\section*{The field-swept axial powder pattern: a wrong attempt and its repair}

\paragraph{Premises.}
Each centre is an isolated effective spin $S=1/2$, without hyperfine coupling, with the Hamiltonian
\begin{equation}\label{eq:H}
H=\mu_B B\,\mathbf n\cdot\mathsf g\cdot\mathbf S
 =\mu_B B\,(g_\perp\sin\theta\,S_x+g_\parallel\cos\theta\,S_z).
\end{equation}
Here $\mathbf S$ is dimensionless, $\mathsf g=\mathrm{diag}(g_\perp,g_\perp,g_\parallel)$, and $\mathbf n=(\sin\theta,0,\cos\theta)$ is the direction of the static field, with $0\le\theta\le\pi/2$. The symmetry axes in the powder are distributed isotropically, so $u=\cos\theta$ is uniform on $[0,1]$. A linearly polarised microwave field of fixed frequency $\nu$ and amplitude $B_1$ is perpendicular to $\mathbf n$. It is weak enough for the golden rule to hold and for the populations to stay thermal. The spectrum is the absorption as a function of $B$, in the limit of zero line width.

A centre with the splitting $g\mu_B B$ resonates at the field $B_r$, and the two principal directions define $B_\parallel$ and $B_\perp$:
\begin{equation}\label{eq:fields}
B_r=\frac{b}{g},\qquad B_\parallel=\frac{b}{g_\parallel},\qquad
B_\perp=\frac{b}{g_\perp},\qquad b=\frac{h\nu}{\mu_B}.
\end{equation}
Unless stated otherwise, $g_\parallel>g_\perp>0$, so that $B_\parallel<B_\perp$.

\paragraph{The model behind the numbers.}
A powder of CaWO$_4$ doped with Ce$^{3+}$ is represented by one such axial doublet with the assumed values $g_\parallel=2.9$ and $g_\perp=1.4$. All numerical results belong to this model. At $\nu=9.5$ GHz the principal fields are $B_\parallel=234.1$ mT and $B_\perp=484.8$ mT.

\subsection*{The wrong attempt}

\paragraph{Wrong from its first equation.}
A tilde marks each quantity that carries the error. The attempt takes the $g$ value of an oblique direction to be the average of the principal values, weighted with the squared direction cosines:
\begin{equation}\label{eq:gwrong}
\tilde g=g_\parallel\cos^2\theta+g_\perp\sin^2\theta
\qquad\text{(wrong)}.
\end{equation}
Setting $\tilde g=b/B$ and solving for the direction cosine gives
\begin{equation}
\tilde u^2=\frac{b/B-g_\perp}{g_\parallel-g_\perp}
=\frac{B_\parallel(B_\perp-B)}{B\,(B_\perp-B_\parallel)}.
\end{equation}
Since the direction cosine is uniformly distributed, the fraction of centres per unit field is
\begin{equation}\label{eq:rhowrong}
\tilde\rho(B)=\left|\frac{d\tilde u}{dB}\right|
=\frac{B_\perp\sqrt{B_\parallel}}
{2B^{3/2}\sqrt{(B_\perp-B)(B_\perp-B_\parallel)}}
\qquad\text{(wrong)}.
\end{equation}
The attempt multiplies this density by the correct intensity weight of a field sweep, which is derived below. With $g=b/B$ that weight is
\begin{equation}\label{eq:w}
w=\frac{g_\perp^2(g_\parallel^2+g^2)}{2g^3}
=\frac{b\,B\,(B^2+B_\parallel^2)}{2B_\parallel^2B_\perp^2}.
\end{equation}
The resulting pattern, for $B_\parallel<B<B_\perp$, is
\begin{equation}\label{eq:Iwrong}
\tilde I(B)=
\frac{g_\perp\,(B^2+B_\parallel^2)}
{4B_\parallel^{3/2}\sqrt{B\,(B_\perp-B)(B_\perp-B_\parallel)}}
\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

\paragraph{Checks that the wrong answer passes.}
At $\theta=0$ and $\theta=\pi/2$ the Hamiltonian contains a single spin component, and Eq.~\eqref{eq:gwrong} gives its splitting correctly. The edges of the pattern therefore lie at the right fields. The density $\tilde\rho$ integrates to one, because $\tilde u$ runs from one to zero between the edges. The pattern also has a step at $B_\parallel$ and an inverse square-root divergence at $B_\perp$, as the correct one will.

\paragraph{The sum rule that it fails.}
A trace can be taken without finding any eigenstate. The Hamiltonian is traceless, so its levels are $\pm g\mu_BB/2$ and $\mathrm{Tr}\,H^2=(g\mu_BB)^2/2$. Evaluate the same trace from Eq.~\eqref{eq:H} with $\mathrm{Tr}\,S_iS_j=\delta_{ij}/2$, and average over the powder with $\langle u^2\rangle=1/3$. Since $g=b/B_r$, the density $\rho$ of resonance fields must obey
\begin{equation}\label{eq:sum}
\langle g^2\rangle=\int\rho(B)\,\frac{b^2}{B^2}\,dB
=\frac{g_\parallel^2+2g_\perp^2}{3}.
\end{equation}
The density of the attempt gives instead
\begin{equation}\label{eq:sumwrong}
\int\tilde\rho(B)\,\frac{b^2}{B^2}\,dB
=\int_0^1\left[g_\perp+(g_\parallel-g_\perp)u^2\right]^2du
=\frac{g_\parallel^2+2g_\perp^2}{3}-\frac{2}{15}(g_\parallel-g_\perp)^2 .
\end{equation}
In the model the sum rule demands 4.11, and the attempt delivers 3.81. The deficit is positive whenever $g_\parallel\ne g_\perp$, so Eq.~\eqref{eq:rhowrong} cannot be the density belonging to Eq.~\eqref{eq:H}.

\paragraph{A second symptom, without integration.}
A rotation of the spin by $\pi$ about $z$ reverses $S_x$. It turns $g_\perp$ into $-g_\perp$ in Eq.~\eqref{eq:H} and, being unitary, leaves the levels unchanged. Equation~\eqref{eq:gwrong} lacks this invariance: after the sign change it would predict a vanishing splitting at $\tan^2\theta=g_\parallel/|g_\perp|$.

\subsection*{The faulty line}

\paragraph{A diagonal element was taken for an eigenvalue.}
The fault is Eq.~\eqref{eq:gwrong}, which averages $g$ where $g^2$ has to be averaged. To see what it drops, introduce the unit vector $\mathbf e_1=(\cos\theta,0,-\sin\theta)$, perpendicular to $\mathbf n$, and resolve the spin along $\mathbf n$ and $\mathbf e_1$:
\begin{equation}\label{eq:split}
\frac{H}{\mu_BB}=\tilde g\;\mathbf n\cdot\mathbf S
-(g_\parallel-g_\perp)\sin\theta\cos\theta\;\mathbf e_1\cdot\mathbf S .
\end{equation}
Thus $\tilde g=\mathbf n\cdot\mathsf g\cdot\mathbf n$ is the coefficient of the part that is diagonal when the spin is quantised along the applied field. The attempt discards the second term, which is off-diagonal in that basis. The two coefficients are orthogonal components of the vector $\mathsf g\mathbf n$, and their squares add to its squared length:
\begin{equation}\label{eq:deficit}
|\mathsf g\mathbf n|^2=\tilde g^2+(g_\parallel-g_\perp)^2u^2(1-u^2).
\end{equation}
The powder average of $u^2(1-u^2)$ is $1/3-1/5=2/15$. The discarded term accounts for the whole deficit in Eq.~\eqref{eq:sumwrong}.

\subsection*{The mended derivation}

\paragraph{Why the squares are averaged.}
Write $H=\mu_BB\,(\mathsf g\mathbf n)\cdot\mathbf S=g\mu_BB\,\mathbf m\cdot\mathbf S$, with $g=|\mathsf g\mathbf n|$ and the unit vector $\mathbf m=\mathsf g\mathbf n/g$. The spin component along a unit vector has the eigenvalues $\pm1/2$. The eigenstates $|\pm\rangle$ are therefore quantised along $\mathbf m$, and the splitting is $g\mu_BB$ with
\begin{equation}\label{eq:g}
g^2=g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta .
\end{equation}
This expression is even in $g_\perp$, and its powder average satisfies Eq.~\eqref{eq:sum}.

\paragraph{Where the transition probability comes from.}
The microwave field points along $\mathbf e=\mathbf e_1\cos\chi+\mathbf e_2\sin\chi$, where $\mathbf e_2=(0,1,0)$ and $\chi$ is an angle about the static field. It couples through the same tensor, as $\mu_BB_1\cos(2\pi\nu t)\,(\mathsf g\mathbf e)\cdot\mathbf S$. The part of $\mathsf g\mathbf e$ along $\mathbf m$ is diagonal, and the part perpendicular to $\mathbf m$ flips the spin. Define the transition strength by
\begin{equation}
g_1^2(\chi)=4\left|\langle+|(\mathsf g\mathbf e)\cdot\mathbf S|-\rangle\right|^2
=\frac{|\mathsf g\mathbf e\times\mathsf g\mathbf n|^2}{g^2}.
\end{equation}
The cross product has the components
\begin{equation}
\mathsf g\mathbf e\times\mathsf g\mathbf n
=\left(g_\parallel g_\perp\cos\theta\sin\chi,\;
-g_\parallel g_\perp\cos\chi,\;
-g_\perp^2\sin\theta\sin\chi\right),
\end{equation}
so that
\begin{equation}
g_1^2(\chi)=g_\perp^2\left(\frac{g_\parallel^2}{g^2}\cos^2\chi+\sin^2\chi\right).
\end{equation}
In a powder $\chi$ is uniform at each $\theta$, and the resonance field does not depend on it. The average over $\chi$ can therefore be taken first. It replaces both $\cos^2\chi$ and $\sin^2\chi$ by $1/2$:
\begin{equation}\label{eq:g1}
g_1^2=\frac{g_\perp^2(g_\parallel^2+g^2)}{2g^2}.
\end{equation}

\paragraph{Where the factor $1/g$ comes from.}
The resonant half of the cosine has the amplitude $B_1/2$, and the spin matrix element has the mean square $g_1^2/4$. The golden rule then gives the rate
\begin{equation}
W=\frac{\pi\mu_B^2B_1^2}{8\hbar}\,g_1^2\,\delta(g\mu_BB-h\nu).
\end{equation}
This delta function has unit area on the energy axis, whereas the spectrum is recorded on the field axis. The splitting changes with field at the rate $g\mu_B$, and so
\begin{equation}\label{eq:delta}
\delta(g\mu_BB-h\nu)=\frac{1}{g\mu_B}\,\delta(B-B_r).
\end{equation}
The $1/g$ in this equation is the Aasa--V\"anng{\aa}rd factor. It depends on orientation and has to stay inside the powder average. Each orientation enters with the weight $w=g_1^2/g$, which is Eq.~\eqref{eq:w}.

\paragraph{Why the populations add no further weight.}
Every centre has the same splitting $h\nu$ at its own resonance field. At temperature $T$ the fractional population difference is thus $\tanh(h\nu/2k_BT)$ for all orientations. The power absorbed by $N$ centres is
\begin{equation}\label{eq:P}
P(B)=N h\nu\,\frac{\pi\mu_BB_1^2}{8\hbar}
\tanh\!\left(\frac{h\nu}{2k_BT}\right)I(B),
\qquad
I(B)=\int_0^1\frac{g_1^2}{g}\,\delta\big(B-B_r(u)\big)\,du .
\end{equation}

\paragraph{The orientation density is a separate Jacobian.}
Equation~\eqref{eq:delta} converts energy to field for one centre. The integral over $u$ counts the centres in a field interval and gives $I=w\rho$ with $\rho=|du/dB|$. Inserting $g=b/B$ in Eq.~\eqref{eq:g} yields
\begin{equation}
u^2=\frac{g^2-g_\perp^2}{g_\parallel^2-g_\perp^2}
=\frac{B_\parallel^2}{B_\perp^2-B_\parallel^2}
\left(\frac{B_\perp^2}{B^2}-1\right).
\end{equation}
Differentiation gives $u\,du/dB=-B_\parallel^2B_\perp^2/[B^3(B_\perp^2-B_\parallel^2)]$, and division by $u$ gives
\begin{equation}\label{eq:rho}
\rho(B)=\left|\frac{d\cos\theta}{dB}\right|
=\frac{B_\parallel B_\perp^2}
{B^2\sqrt{|B_\perp^2-B^2|\,|B_\perp^2-B_\parallel^2|}} .
\end{equation}
Multiplying by Eq.~\eqref{eq:w} and using $b/B_\parallel=g_\parallel$, we obtain the mended pattern
\begin{equation}\label{eq:I}
I(B)=\frac{g_\parallel\,(B^2+B_\parallel^2)}
{2B\sqrt{|B_\perp^2-B^2|\,|B_\perp^2-B_\parallel^2|}}
\end{equation}
between the principal fields, and zero outside. With the absolute values, Eqs.~\eqref{eq:rho} and \eqref{eq:I} hold for either order of two unequal, positive principal values.

\paragraph{Why one edge is a step and the other diverges.}
The slope $dB_r/d\theta=b\,(g_\parallel^2-g_\perp^2)\sin\theta\cos\theta/g^3$ vanishes at both ends of the angular range. In $\rho=\sin\theta/|dB_r/d\theta|$ the solid-angle factor $\sin\theta$ cancels the zero at the pole, which leaves a finite step at $B_\parallel$. The zero of $\cos\theta$ at the equator remains and produces an integrable divergence at $B_\perp$. Approaching each edge from inside the pattern,
\begin{equation}\label{eq:edges}
I(B_\parallel)=\frac{b}{|B_\perp^2-B_\parallel^2|},\qquad
I(B)\simeq\frac{A}{\sqrt{B_\perp|B_\perp-B|}},\qquad
A=\frac{g_\parallel(B_\perp^2+B_\parallel^2)}
{2B_\perp\sqrt{2|B_\perp^2-B_\parallel^2|}} .
\end{equation}

\paragraph{What the area measures.}
By Eq.~\eqref{eq:P}, the area under the absorption is proportional to $NG$, where
\begin{equation}
G=\int I\,dB=\int_0^1 w\,du
=\frac{g_\perp^2}{2}\int_0^1\left(\frac{g_\parallel^2}{g^3}+\frac1g\right)du .
\end{equation}
With $g^2=g_\perp^2+(g_\parallel^2-g_\perp^2)u^2$, the antiderivative of $1/g^3$ is $u/(g_\perp^2g)$, and that of $1/g$ is an inverse hyperbolic sine. At $u=1$ the latter can be rewritten as an inverse hyperbolic cosine, giving
\begin{equation}\label{eq:G}
G=\frac{g_\parallel}{2}
+\frac{g_\perp^2\,\mathrm{arcosh}(g_\parallel/g_\perp)}
{2\sqrt{g_\parallel^2-g_\perp^2}} .
\end{equation}
For $g_\parallel<g_\perp$, replace arcosh by arccos and the root by $\sqrt{g_\perp^2-g_\parallel^2}$. In the isotropic limit $G=g$: the field-swept area per centre is linear in $g$, although the transition strength is $g^2$.

\subsection*{The size of the error}

\paragraph{Resonance fields.}
Let $\psi$ be the angle between $\mathbf n$ and $\mathbf m$. Then $\tilde g=g\cos\psi$, so the attempt puts every oblique orientation at a field too high by the factor $1/\cos\psi$. From Eq.~\eqref{eq:split},
\begin{equation}
\tan\psi=\frac{(g_\parallel-g_\perp)\tan\theta}{g_\parallel+g_\perp\tan^2\theta}.
\end{equation}
The inequality $g_\parallel+g_\perp\tan^2\theta\ge2\sqrt{g_\parallel g_\perp}\tan\theta$ shows that $\psi$ is largest at the angle $\theta_*$ with $\tan^2\theta_*=g_\parallel/g_\perp$. There $g=\sqrt{g_\parallel g_\perp}$ and $\tilde g=2g_\parallel g_\perp/(g_\parallel+g_\perp)$, so that
\begin{equation}\label{eq:fielderr}
\max_\theta\frac{\tilde B_r}{B_r}
=\frac{g_\parallel+g_\perp}{2\sqrt{g_\parallel g_\perp}}
=1+\frac{\left(\sqrt{g_\parallel}-\sqrt{g_\perp}\right)^2}{2\sqrt{g_\parallel g_\perp}} .
\end{equation}
In the model $\theta_*=55.2^\circ$. At this angle the quantisation axis is tilted from the field by $20.4^\circ$, and the attempt misplaces the resonance by 22.6 mT.

\paragraph{Shape.}
At a given field both patterns contain the same weight $w$, so their ratio is that of the densities. With $g=b/B$,
\begin{equation}\label{eq:ratio}
\frac{\tilde I}{I}=\frac{\sqrt{(g+g_\perp)(g_\parallel+g_\perp)}}{2g}.
\end{equation}
This ratio rises monotonically with field, from $(g_\parallel+g_\perp)/(2g_\parallel)$ at the step to $\sqrt{(g_\parallel+g_\perp)/(2g_\perp)}$ at the divergence. In the model it passes through one at 361.6 mT. The relative error of the step, $-(g_\parallel-g_\perp)/(2g_\parallel)$, is of first order in the anisotropy, whereas that of the resonance field in Eq.~\eqref{eq:fielderr} is of second order.

Compared with the mended pattern of Eq.~\eqref{eq:I}, the wrong pattern of Eq.~\eqref{eq:Iwrong} is too low from the step up to 361.6 mT and too high beyond, although the two have the same general form. The figure shows both against the field for $g_\parallel=2.9$, $g_\perp=1.4$ and $\nu=9.5$ GHz. The field axis ends just short of $B_\perp=484.8$ mT, where both diverge.

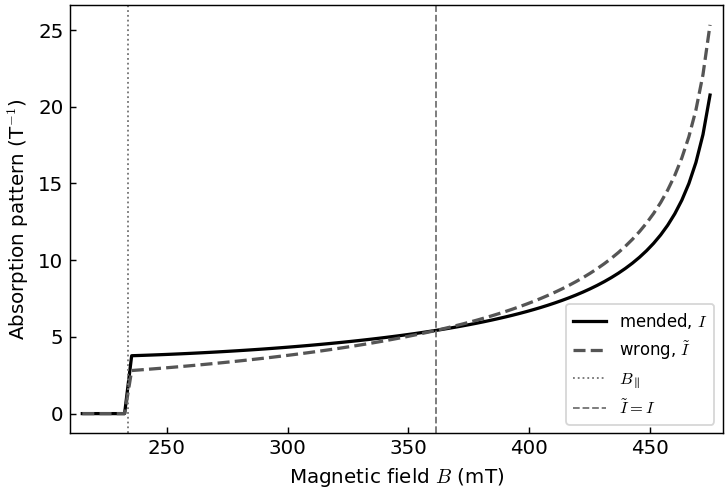

\paragraph{Area.}
The weight $w$ decreases with increasing $g$, and $\tilde g\le g$ by Eq.~\eqref{eq:deficit}. The area $\tilde G=\int_0^1w(\tilde g)\,du$ of the attempt therefore exceeds $G$. The table collects the results for the model, with $\tilde G$ obtained by numerical integration.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Mended & Wrong & Wrong/mended\\
\hline
$\langle g^2\rangle$ & 4.11 & 3.81 & 0.927\\
Resonance field at $\theta_*$ (mT) & 336.9 & 359.4 & 1.067\\
Step height (T$^{-1}$) & 3.765 & 2.791 & 0.741\\
Divergence coefficient $A$ & 1.444 & 1.789 & 1.239\\
Area $G$ & 1.974 & 2.135 & 1.082\\
\hline
\end{tabular}
\end{center}

The attempt makes the step 25.9\,\% too low and the coefficient of the divergence 23.9\,\% too high. Since a given absorption area fixes the product $NG$, a number of centres deduced with $\tilde G$ in place of $G$ is too small by 7.6\,\%.